# Reciprocity of log-slope and mask error factor in incoherent imaging

## Statement

A binary mask of equal lines and spaces with pitch $p$ is imaged incoherently. Let the image contain its mean and its first harmonic, the latter transmitted with real modulation transfer $M>0$. When the spaces print to size,

$$
\mathrm{NILS}=4M,\qquad \mathrm{MEEF}=\frac{1}{2M},\qquad \mathrm{NILS}\cdot\mathrm{MEEF}=2 .
$$

For a circular pupil of numerical aperture $\mathrm{NA}$ and wavelength $\lambda$, the first harmonic passes and all higher ones are blocked when

$$
\frac{\lambda}{2\,\mathrm{NA}}<p\le\frac{\lambda}{\mathrm{NA}} .
$$

Within this range the product is 2 at every pitch and every defocus for which $M>0$.

## Conventions

- All lengths are at wafer scale. The clear spaces have width $w$ and intensity transmission 1; the lines have transmission 0. The origin $x=0$ is the centre of a space.
- Incoherent imaging means that mask points emit without mutual phase relation. "Fully filled pupil" means that each such point fills the pupil uniformly. The image is then the mask transmission convolved with a point-spread function, normalised so that a fully clear mask gives intensity 1.
- The printed space is the region where $I>I_{\rm th}$, and its width is $\mathrm{CD}$. Printing to size means $\mathrm{CD}=w=p/2$.
- $\mathrm{NILS}=w\,|\partial\ln I/\partial x|$ at the printed edge.
- $\mathrm{MEEF}=d\,\mathrm{CD}/dw$ at fixed pitch, dose and threshold, with both edges of every space moving symmetrically.

## The smallest model: modes −1, 0 and +1

The mask has mean transmission $w/p$, and its first cosine coefficient is

$$
\frac{2}{p}\int_{-w/2}^{w/2}\cos\frac{2\pi x}{p}\,dx=\frac{2}{\pi}\sin\frac{\pi w}{p}.
$$

Convolution multiplies this coefficient by $M$, so the image is

$$
I(x;w)=\frac{w}{p}+\frac{2M}{\pi}\sin\frac{\pi w}{p}\,\cos\frac{2\pi x}{p}.
$$

Mode 0 alone gives a uniform intensity without an edge. A real first harmonic needs both modes $+1$ and $-1$, so these three modes are the smallest set that prints the grating at its own pitch.

## Proof in closed form

**Threshold.** At $w=p/2$ and $x=p/4$ the cosine vanishes and $I=1/2$. Printing to size therefore fixes $I_{\rm th}=1/2$. Since $M>0$, the bright region is centred on the space.

**Log-slope.** At the same edge

$$
\frac{\partial I}{\partial x}=-\frac{2M}{\pi}\,\frac{2\pi}{p}=-\frac{4M}{p},
\qquad
\mathrm{NILS}=\frac p2\cdot\frac{4M/p}{1/2}=4M .
$$

**Printed width.** With the threshold held at $1/2$, solving $I(\mathrm{CD}/2;w)=1/2$ gives

$$
\mathrm{CD}(w)=\frac{p}{\pi}\arccos\!\left[\frac{\pi\left(\tfrac12-w/p\right)}{2M\sin(\pi w/p)}\right],
$$

provided that the magnitude of the bracket is below 1.

**Mask error factor.** At $w=p/2$ the bracket is zero and its derivative with respect to $w$ is $-\pi/(2Mp)$. The derivative of the arccosine at zero is $-1$. Hence

$$
\mathrm{MEEF}=\frac p\pi\cdot\frac{\pi}{2Mp}=\frac1{2M}.
$$

Multiplying the two results cancels $M$ and leaves 2. Halving $M$ halves NILS and doubles MEEF.

## Modulation transfer of the pupil

Let $s=\lambda/(2\,\mathrm{NA}\,p)$. In pupil coordinates of unit radius, $M$ is the normalised overlap of two discs displaced by $2s$. In focus,

$$
M=\frac2\pi\left(\arccos s-s\sqrt{1-s^2}\right),\qquad 0\le s\le1 .
$$

For harmonic $n$, $s$ is replaced by $ns$, and the overlap vanishes for $ns\ge1$. Passing $n=1$ while blocking $n=2$ requires $1/2\le s<1$, which is the pitch range stated above.

For a defocus $z$ in a medium of index 1, take the paraxial pupil phase $\pi z\,\mathrm{NA}^2\rho^2/\lambda$, where $\rho$ is the pupil radius in units of its edge. Across the overlap, the phase difference is linear in the coordinate along the displacement. Its sine part cancels by symmetry, leaving the real value

$$
M(z)=\frac4\pi\int_s^1\sqrt{1-t^2}\,
\cos\!\left[\frac{2\pi z\,\mathrm{NA}}{p}(t-s)\right]dt .
$$

Defocus changes the phase on the overlap but not its area, so the blocked harmonics remain blocked.

## Numbers

The i-line model has an assumed wavelength of 365 nm, and $\mathrm{NA}=$ 0.5. Its single-harmonic range runs from 365 nm to 730 nm. The first three cases below lie in this range:

| Pitch (nm) | Defocus (nm) | $M$ | NILS | MEEF | Product |
|---|---|---|---|---|---|
| 500 | 0 | 0.161 | 0.646 | 3.10 | 2 |
| 500 | 500 | 0.148 | 0.593 | 3.37 | 2 |
| 600 | 0 | 0.276 | 1.11 | 1.81 | 2 |

At 500 nm pitch, defocus lowers $M$; NILS falls and MEEF rises by the same factor.

A finite mask error tests the derivative. In focus at 500 nm pitch, widen every space by 2 nm. The closed form for $\mathrm{CD}(w)$ gives a printed widening of 6.197 nm, while MEEF times the mask error gives 6.195 nm. The two agree to within one part in a thousand.

## Comparison with the general statement

For any differentiable image that is even about the centre of the space, differentiate the edge condition $I(\mathrm{CD}/2;w)=I_{\rm th}$ with respect to $w$:

$$
\frac12\frac{\partial I}{\partial x}\,\mathrm{MEEF}+\frac{\partial I}{\partial w}=0 .
$$

With $\partial I/\partial x<0$ at the edge and $\mathrm{CD}=w$, this gives

$$
\mathrm{NILS}\cdot\mathrm{MEEF}
=\frac{w}{I}\left|\frac{\partial I}{\partial x}\right|
\cdot\frac{2\,\partial I/\partial w}{|\partial I/\partial x|}
=2\,\frac{\partial\ln I}{\partial\ln w}.
$$

The slope cancels whatever its value. What remains is the relative response of the edge intensity to the mask width. In the three-mode model, $\partial I/\partial w=1/p$ at the edge, so the logarithmic derivative is $(p/2)(1/p)/(1/2)=1$ and the product is 2.

If incoherent imaging transmits further harmonics with real factors $M_n$, the image is

$$
I=\frac wp+\sum_{n\ge1}\frac{2M_n}{n\pi}
\sin\frac{n\pi w}{p}\cos\frac{2\pi nx}{p}.
$$

For equal lines and spaces printed to size, the edge intensity is still $1/2$. Odd harmonics set the slope, and even harmonics enter the response to $w$:

$$
\mathrm{NILS}=4\sum_{n\ \rm odd}M_n,\qquad
\mathrm{NILS}\cdot\mathrm{MEEF}=2\left(1+2\sum_{n\ \rm even}M_n\right),
$$

provided that the odd sum is positive. An even harmonic is absent from the image at $w=p/2$, yet its amplitude changes to first order when $w$ changes.

At a pitch of 1000 nm, the same pupil in focus passes harmonics 1 and 2 and blocks the third. Here $M_1=$ 0.546 and $M_2=$ 0.161, so NILS is 2.18, MEEF is 1.21 and the product is 2.65. The product exceeds 2 because $M_2>0$. The value 2 thus belongs to the single-harmonic image, while $2\,\partial\ln I/\partial\ln w$ covers both cases.

Pitch is varied in the plot of NILS, MEEF and their product for equal lines and spaces printed to size, in focus, with the wavelength fixed at 365 nm and $\mathrm{NA}$ at 0.5. Up to $p=\lambda/\mathrm{NA}=$ 730 nm, NILS rises and MEEF falls while their product stays at 2. Beyond this pitch the second harmonic enters and the product climbs above 2.

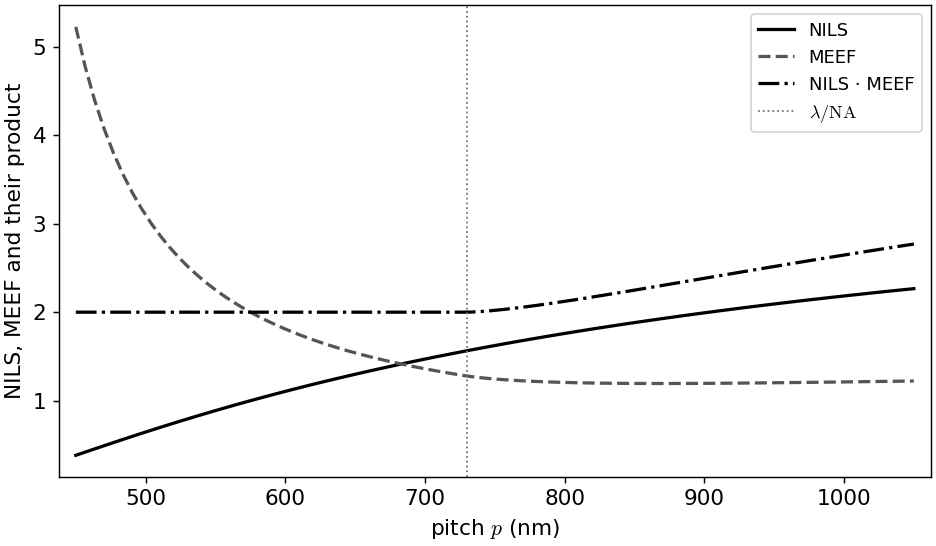

